# Melt radius of a self-heated hemispherical mushroom cell

## Problem 1. Where the heat is released

**Lecturer:** In our mushroom cell a phase-change material fills a half-space. A current $I>0$ enters through a hemispherical contact of radius $a$, centred on the flat surface, and leaves through a distant electrode. With $r$ the distance from that centre, the material occupies $r\ge a$. We adopt these premises:

- The contact is an equipotential, and no heat crosses it. The flat surface around it passes neither current nor heat.
- Far away the potential $\varphi$ tends to zero and the temperature $T$ tends to $T_0$.
- Ohm's law and Fourier's law hold with a constant resistivity $\rho$ and a constant thermal conductivity $k$, the same in solid and melt.
- The state is steady and the material is at rest. The heat source is Joule heating in the volume, with no thermoelectric term.
- The material melts at a sharp temperature $T_m>T_0$ without changing its volume. The melt boundary has no electrical or thermal resistance.

We write $\theta=T-T_0$ and $\Delta T=T_m-T_0$. Find the resistance of the cell and the power released between the contact and the radius $r$.

### Solution

**Student:** The flat surface breaks the spherical symmetry. Why may I take the current to be radial?

**Lecturer:** A radial flow runs along the flat surface without crossing it, and its equipotentials are hemispheres, as the contact requires. It meets every boundary condition, so by the uniqueness theorem for Laplace's equation it is the solution. The whole current crosses each hemisphere of area $2\pi r^2$, which gives the current density $J=I/(2\pi r^2)$.

**Student:** The current has an infinite distance to go. How can the resistance be finite?

**Lecturer:** The field $\rho J$ falls as $1/r^2$, so its integral converges. The potential and the resistance $R=\varphi(a)/I$ are

$$\varphi(r)=\int_r^\infty\frac{\rho I}{2\pi r'^2}\,dr'=\frac{\rho I}{2\pi r},\qquad R=\frac{\rho}{2\pi a}.\tag{1}$$

**Student:** Then the Joule heat per volume is $\rho J^2=\rho I^2/(4\pi^2r^4)$, and the power released inside the radius $r$ is

$$P(r)=\int_a^r\rho J^2\,2\pi r'^2\,dr'=\frac{\rho I^2}{2\pi}\left(\frac1a-\frac1r\right)=I^2R\,(1-u),\qquad u=\frac ar.\tag{2}$$

**Lecturer:** The variable $u$ runs from 1 at the contact to 0 far away. The total power is $I^2R$, and half of it is released inside $r=2a$.

## Problem 2. The temperature profile

**Lecturer:** Find $\theta(r)$, and locate the hottest point.

### Solution

**Student:** The contact and the flat surface both hold the heat in. What lets the temperature settle?

**Lecturer:** The heat leaves outwards. In the steady state, all the power released inside a hemisphere has to cross that hemisphere, so Fourier's law gives

$$-2\pi r^2k\,\frac{d\theta}{dr}=P(r).\tag{3}$$

Since $P(a)=0$, the gradient vanishes at the contact, which is the insulating condition. Integrate inwards from infinity, where $\theta=0$.

**Student:** I get

$$\theta(r)=\int_r^\infty\frac{P(r')}{2\pi k r'^2}\,dr'=\frac{\rho I^2}{4\pi^2k}\left(\frac1{ar}-\frac1{2r^2}\right).$$

In terms of $u$ this is

$$\theta=\theta_0\,(2u-u^2)=\theta_0\left[1-(1-u)^2\right],\qquad\theta_0=\frac{\rho I^2}{8\pi^2ka^2}.\tag{4}$$

The temperature falls monotonically with $r$, so the contact is the hottest place, with the rise $\theta_0$. But the thermal resistance from the contact to infinity is $\int_a^\infty dr/(2\pi kr^2)=1/K$, with $K=2\pi ka$. Power times thermal resistance gives $I^2R/K$, which is twice my $\theta_0$. Have I lost a factor of 2?

**Lecturer:** Your product describes power released entirely at $r=a$. Power $dP$ released in a shell at $r'$ crosses the smaller thermal resistance $1/(2\pi kr')=u'/K$, and it raises the temperature of everything inside that shell by $u'\,dP/K$. By (2) the power is spread uniformly over $u'$ between 0 and 1. Adding the shells gives

$$\theta_0=\frac{I^2R}{K}\int_0^1u'\,du'=\frac{I^2R}{2K},\tag{5}$$

in agreement with (4).

## Problem 3. The onset of melting

**Lecturer:** Find the current, the voltage and the power at which melting starts.

### Solution

**Student:** Melting starts where the temperature is highest, so I set $\theta_0=\Delta T$ in (4):

$$\boxed{I_m=2\pi a\sqrt{\frac{2k\,\Delta T}{\rho}}}\tag{6}$$

This is proportional to the radius. Shouldn't the current scale with the contact area?

**Lecturer:** That would hold if melting were set by a fixed current density. In terms of the density at the contact, (4) reads $\theta_0=\rho J(a)^2a^2/(2k)$. The factor $a^2$ is there because the heat is released over a distance of order $a$ and is conducted away over such a distance. The threshold density is therefore $\sqrt{2k\,\Delta T/\rho}\,/a$, and it rises as the contact shrinks.

**Student:** A smaller contact also has a larger resistance. Does it need more voltage?

**Lecturer:** The radius cancels between $I_m\propto a$ and $R\propto1/a$:

$$V_m=I_mR=\sqrt{2k\rho\,\Delta T},\qquad P_m=I_m^2R=4\pi ka\,\Delta T.\tag{7}$$

The threshold voltage is independent of the radius, and the threshold power is independent of the resistivity. Halving $a$ halves both the current and the power.

## Problem 4. The melt radius

**Lecturer:** For $I\ge I_m$, find the radius $r_m$ of the melt isotherm. Find its behaviour near the threshold and at large current, and the current needed for a prescribed radius.

### Solution

**Student:** We derived (4) without latent heat. How can it survive once part of the material has melted?

**Lecturer:** Energy conservation at the melt boundary, the Stefan condition, equates the jump in heat flux to the latent heat per volume times the speed of the boundary. In the steady state that speed is zero, so the flux is continuous. Since $k$ and $\rho$ are the same on both sides, (3) and (4) hold throughout. Define

$$s=\left(\frac{I_m}{I}\right)^2,$$

so that $\theta_0=\Delta T/s$, and set $\theta=\Delta T$ at $u_m=a/r_m$.

**Student:** That gives

$$2u_m-u_m^2=s,\qquad u_m=1\pm\sqrt{1-s}.\tag{8}$$

There are two roots. Why should there be a single melt boundary?

**Lecturer:** For $s<1$ the upper sign gives $u_m>1$, a radius smaller than $a$, where there is no phase-change material. The lower sign gives

$$\boxed{r_m=\frac{a}{1-\sqrt{1-(I_m/I)^2}}}\tag{9}$$

The melt fills the dome $a\le r\le r_m$. At $I=I_m$ it has no thickness, and for $I<I_m$ the roots are not real, because no point reaches $T_m$.

**Student:** Near the threshold I put $I=I_m(1+\varepsilon)$. Then $1-s=2\varepsilon$ to first order, and the leading term is

$$r_m-a\simeq a\sqrt{2\varepsilon}.\tag{10}$$

The slope $dr_m/dI$ is infinite at the threshold. Is that a thermal runaway?

**Lecturer:** Equation (4) gives a finite temperature for each current, and (9) is continuous at $I_m$. The square root comes from the flat top of the profile. With no gradient at the contact, the temperature falls by $\theta_0(r-a)^2/a^2$ to leading order. An excess of $2\varepsilon\,\Delta T$ at the contact is thus used up over a distance $a\sqrt{2\varepsilon}$.

**Student:** At large current the denominator of (9) tends to zero. Multiplying above and below by $1+\sqrt{1-s}$ and expanding in $s$, I find

$$r_m=a\,\frac{1+\sqrt{1-s}}{s}=a\left[\frac2s-\frac12+O(s)\right].\tag{11}$$

Why does the radius now grow as $I^2$?

**Lecturer:** By (7) the leading term is $2a/s=I^2R/(2\pi k\,\Delta T)$. That is the radius at which a point source of power $I^2R$ on the flat surface produces the rise $\Delta T$. When $r_m\gg a$, the fraction $a/r_m$ of the power released outside the melt is small, and the source acts as a point.

To reach a prescribed radius, solve (8) for the current:

$$I=I_m\,\frac{r_m}{\sqrt{a\,(2r_m-a)}}.\tag{12}$$

A dome with $r_m=2a$ needs $I=2I_m/\sqrt3$, and the contact then lies $\tfrac43\Delta T$ above $T_0$.

## Problem 5. The resistance after a quench

**Lecturer:** Suppose that the current is switched off and the whole dome freezes into an amorphous phase of resistivity $\gamma\rho$, with $\gamma>1$. The material outside stays crystalline, with resistivity $\rho$. Find the resistance $R_q$ measured by an ohmic read that changes neither phase.

### Solution

**Student:** The dome and its surroundings carry the same radial current, so their resistances add:

$$R_q=\frac{\gamma\rho}{2\pi}\left(\frac1a-\frac1{r_m}\right)+\frac{\rho}{2\pi r_m}=R\left[1+(\gamma-1)(1-u_m)\right].$$

With (8) this becomes

$$R_q=R\left[1+(\gamma-1)\sqrt{1-(I_m/I)^2}\right].\tag{13}$$

The dome grows without bound as the programming current rises. Why does $R_q$ stop at $\gamma R$?

**Lecturer:** Each added shell has a larger area and contributes less. Even a completely amorphous half-space has the finite resistance $\gamma R$, by (1). Half of the possible increase is reached at $r_m=2a$, where $u_m=\tfrac12$.

## Problem 6. A melt that conducts differently

**Student:** Equation (9) rests on equal properties in both phases. How much of it remains if the melt is the better conductor?

**Lecturer:** Give the melt the resistivity $\beta\rho$, with $0<\beta\le1$, and any constant thermal conductivity $k_l>0$. Keep $\rho$ and $k$ for the solid, and keep the other premises. Find $r_m$ at a prescribed current.

### Solution

**Lecturer:** Up to the threshold there is no melt, so $I_m$ is unchanged. Above it the current density is still $I/(2\pi r^2)$. The heat crossing a hemisphere in the solid is the sum of what the melt releases and what the solid releases inside that hemisphere:

$$P(r)=\frac{\rho I^2}{2\pi}\left[\beta\left(\frac1a-\frac1{r_m}\right)+\frac1{r_m}-\frac1r\right],\qquad r\ge r_m.$$

Integrating (3) from $r_m$ to infinity gives $\Delta T=\theta_0\left[2\beta u_m(1-u_m)+u_m^2\right]$, with $\theta_0$ still defined by (4). Hence

$$s=2\beta u_m(1-u_m)+u_m^2.\tag{14}$$

**Student:** Where has $k_l$ gone? Wouldn't a melt that conducts heat well push the boundary outwards?

**Lecturer:** All the heat released in the melt reaches the boundary, whatever $k_l$ is, because the contact takes none. The value of $k_l$ fixes how far the interior lies above $T_m$. The position of the boundary is fixed by conduction through the solid.

**Student:** With $x=r_m/a$, equation (14) becomes $sx^2-2\beta x+2\beta-1=0$. At $x=1$ the left side equals $s-1$, which is negative above the threshold. So $x=1$ lies between the roots, and I need the larger one:

$$r_m=a\,\frac{\beta+\sqrt{\beta^2+(1-2\beta)s}}{s}.\tag{15}$$

For $\beta=1$ this is the first form in (11).

**Lecturer:** So (9) needs equal resistivities, but it holds for any $k_l$. The right side of (14) increases with $\beta$. It also increases with $u_m$, since its derivative is $2\beta(1-u_m)+2(1-\beta)u_m$. At fixed current a smaller $\beta$ therefore means a larger $u_m$ and a smaller dome.

For $\beta<1$ that derivative equals $2(1-\beta)$ at $u_m=1$. With $s\simeq1-2\varepsilon$, the onset becomes linear, $r_m-a\simeq a\varepsilon/(1-\beta)$, in place of the square root in (10).

## Problem 7. A heater that exchanges heat

**Student:** A heater of low thermal conductivity still conducts some heat, and the current heats it too. What justifies calling the contact insulating?

**Lecturer:** Return to equal properties in both phases, and model the heater as a rod of radius $a$ and length $L$, with constant thermal conductivity $k_h$ and resistivity $\rho_h$. Its side wall is insulated and its far end is at $T_0$. Its near end joins the hemispherical contact through an ideal cap, which is isothermal, releases no heat and adds no resistance of either kind. Find the heat flow $Q$ from the cell into the rod, the condition for $Q=0$, and the melt radius.

### Solution

**Lecturer:** The rod has the thermal conductance $G=\pi a^2k_h/L$ and the resistance $R_h=\rho_hL/(\pi a^2)$. Let $z$ run from the far end, and let $\theta_a$ be the rise at the contact. The heat equation $k_h\,d^2\theta/dz^2=-\rho_hI^2/(\pi a^2)^2$ has the solution

$$\theta(z)=\theta_a\frac zL+\frac{I^2R_h}{2G}\,\frac zL\left(1-\frac zL\right).$$

The heat entering the rod from the cell is $\pi a^2k_h\,d\theta/dz$ at $z=L$, so

$$Q=G\theta_a-\tfrac12I^2R_h.\tag{16}$$

**Student:** In the cell I must then replace $P(r)$ by $P(r)-Q$ in (3). That subtracts $Qu/K$ from (4). Writing $Q=\eta K\theta_0$, I have

$$\theta=\theta_0\left[(2-\eta)u-u^2\right],\qquad\theta_a=\theta_0(1-\eta).\tag{17}$$

I divide (16) by $K\theta_0$, which equals $I^2R/2$ by (5). This gives $\eta=g(1-\eta)-h$, so

$$\eta=\frac{g-h}{1+g},\qquad g=\frac GK=\frac{k_ha}{2kL},\qquad h=\frac{R_h}{R}=\frac{2\rho_hL}{\rho a}.\tag{18}$$

For $g\to0$ this tends to $-h$. So low thermal conductivity by itself does not make $Q$ vanish.

**Lecturer:** In that limit the rod delivers half of its own Joule heat to the cell. The insulating contact is recovered when $g$ and $h$ both tend to zero, and also when $g=h$. In the second case conduction into the rod and the rod's own heating cancel at every current. This happens at the length

$$L_0=\frac a2\sqrt{\frac{k_h\,\rho}{k\,\rho_h}}.\tag{19}$$

**Student:** And for any other length, does melting still start at the contact?

**Lecturer:** A longer rod has $\eta<0$. The profile (17) then peaks at the contact, and melting starts there at $I_m/\sqrt{1-\eta}$. A shorter rod has $0<\eta<1$. The peak moves into the material, to $u=1-\eta/2$, and has the height $\theta_0(1-\eta/2)^2$. Melting then starts on that hemisphere at $I_m/(1-\eta/2)$, and it reaches the contact at the larger current $I_m/\sqrt{1-\eta}$.

In both cases the outer melt boundary follows from the smaller root of $(2-\eta)u-u^2=s$:

$$r_m=\frac{a}{1-\eta/2-\sqrt{(1-\eta/2)^2-s}}.\tag{20}$$

Here $s$ is still formed with the $I_m$ of (6), and $\eta=0$ gives back (9).

## Problem 8. A model of Ge₂Sb₂Te₅ above a narrow heater

**Lecturer:** Take a Ge₂Sb₂Te₅ cell above a low-conductivity heater of radius 20 nm, with its surroundings at 300 K. Represent the contact by a hemisphere of that radius and the Ge₂Sb₂Te₅ by a model material. All the following parameters are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| Thermal conductivity $k$ | 0.5 W/(m K) |
| Resistivity $\rho$ | 0.001 Ω m |
| Melting temperature $T_m$ | 900 K |
| Amorphous resistivity ratio $\gamma$ | 1000 |
| Melt resistivity ratio $\beta$, for part (c) | 0.1 |
| Heater conductivity $k_h$, for part (d) | 1 W/(m K) |
| Heater resistivity $\rho_h$, for part (d) | 2 × 10⁻⁵ Ω m |
| Heater length $L$, for part (d) | 50 nm |

(a) Find the melting threshold for an insulating contact and equal properties in both phases.

(b) Find the melt radius, the contact temperature and the quenched resistance at 0.10, 0.11, 0.12 and 0.14 mA. Find the current for a melt radius of 40 nm.

(c) Find the melt radius at 0.12 mA with the better-conducting melt.

(d) Find it at the same current with equal properties in both phases and the rod as heater.

### Solution

**Student:** For (a), $\Delta T$ is 600 K, and (1) gives a resistance of 7960 Ω. From (6) and (7), melting starts at a current of 0.0973 mA, a voltage of 0.775 V and a power of 0.0754 mW.

For (b) I use (9), the contact temperature $T(a)=T_0+\Delta T/s$, and (13):

| $I$ (mA) | $I/I_m$ | $r_m$ (nm) | $T(a)$ (K) | $R_q/R$ |
|---|---|---|---|---|
| 0.10 | 1.03 | 25.9 | 933 | 230 |
| 0.11 | 1.13 | 37.4 | 1066 | 466 |
| 0.12 | 1.23 | 48.2 | 1212 | 585 |
| 0.14 | 1.44 | 71.1 | 1541 | 719 |

By (12), a radius of 40 nm needs 0.112 mA, which takes 0.894 V across the cell. Between the first two rows the current rises by 10% and the radius by 44%. Does such a steep response survive a better-conducting melt?

**Lecturer:** With the assumed $\beta$, equation (15) gives an increase of 11% between the same two currents, which is smaller. For (c) it gives a radius of 25.3 nm at 0.12 mA, against 48.2 nm in the table. The threshold stays at 0.0973 mA.

**Student:** For (d), equation (18) gives $g$ = 0.40, $h$ = 0.10 and $\eta$ = 0.214. Since $\eta$ is positive, this heater draws heat from the cell. It takes the fraction $\eta/2$ of the cell's Joule power, or 10.7%. Melting starts inside the material at 0.1090 mA and reaches the contact at 0.1098 mA. At 0.12 mA the dome therefore covers the contact, and (20) gives a radius of 38.5 nm. That is below the table's value too. Can this heater give the radii in the table at all?

**Lecturer:** It does at the length (19), which for the assumed heater material is 100 nm. No heat then crosses the contact, and (6) and (9) apply as they stand. With equal properties in both phases and a heater of length $L_0$ and radius 20 nm, the model cell starts to melt at 0.0973 mA, and at 0.12 mA its melt isotherm lies at 48.2 nm.

The melt radius rises from $I_m$ as a square root of the excess current when both phases have equal properties, but only linearly when the melt conducts better, while the rod of part (d) delays melting to 0.1090 mA and starts it inside the material. The curves show $r_m$ against $I$ from (9), from (15) with $\beta$ = 0.1, and from (20) with $L$ = 50 nm, all for $a$ = 20 nm and drawn at $r_m=a$ where nothing has melted. At every plotted current above $I_m$, the insulating contact with equal properties gives the largest dome.

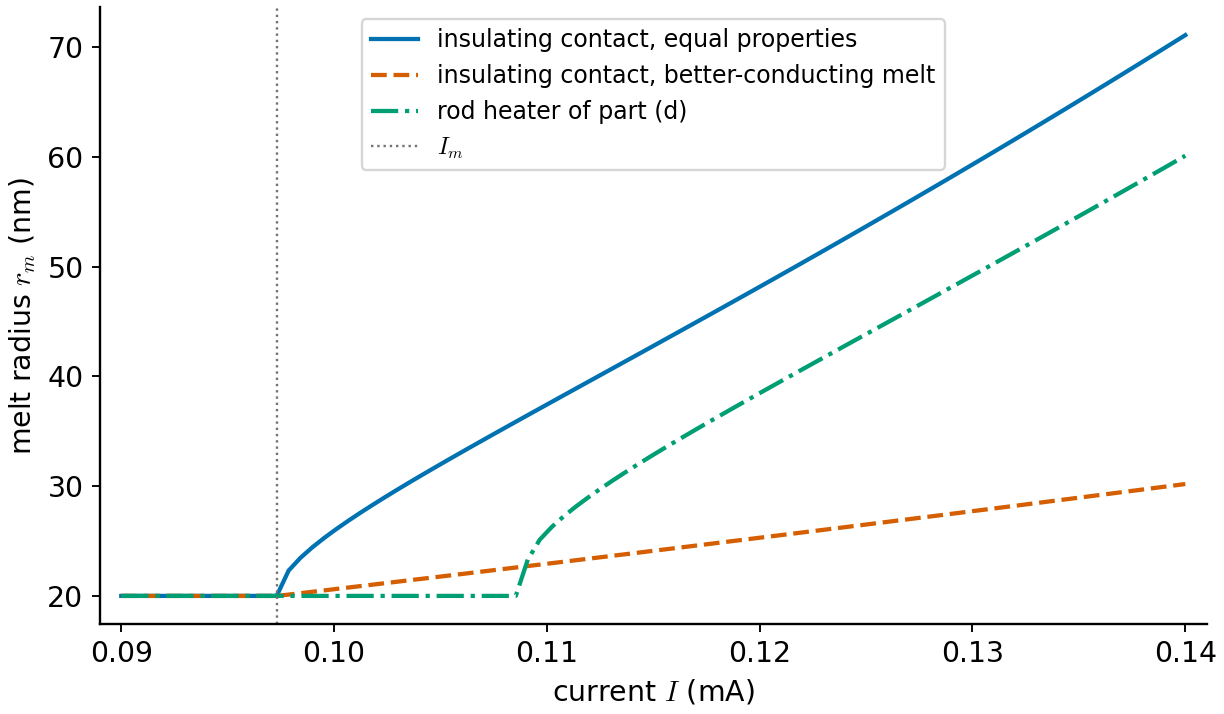

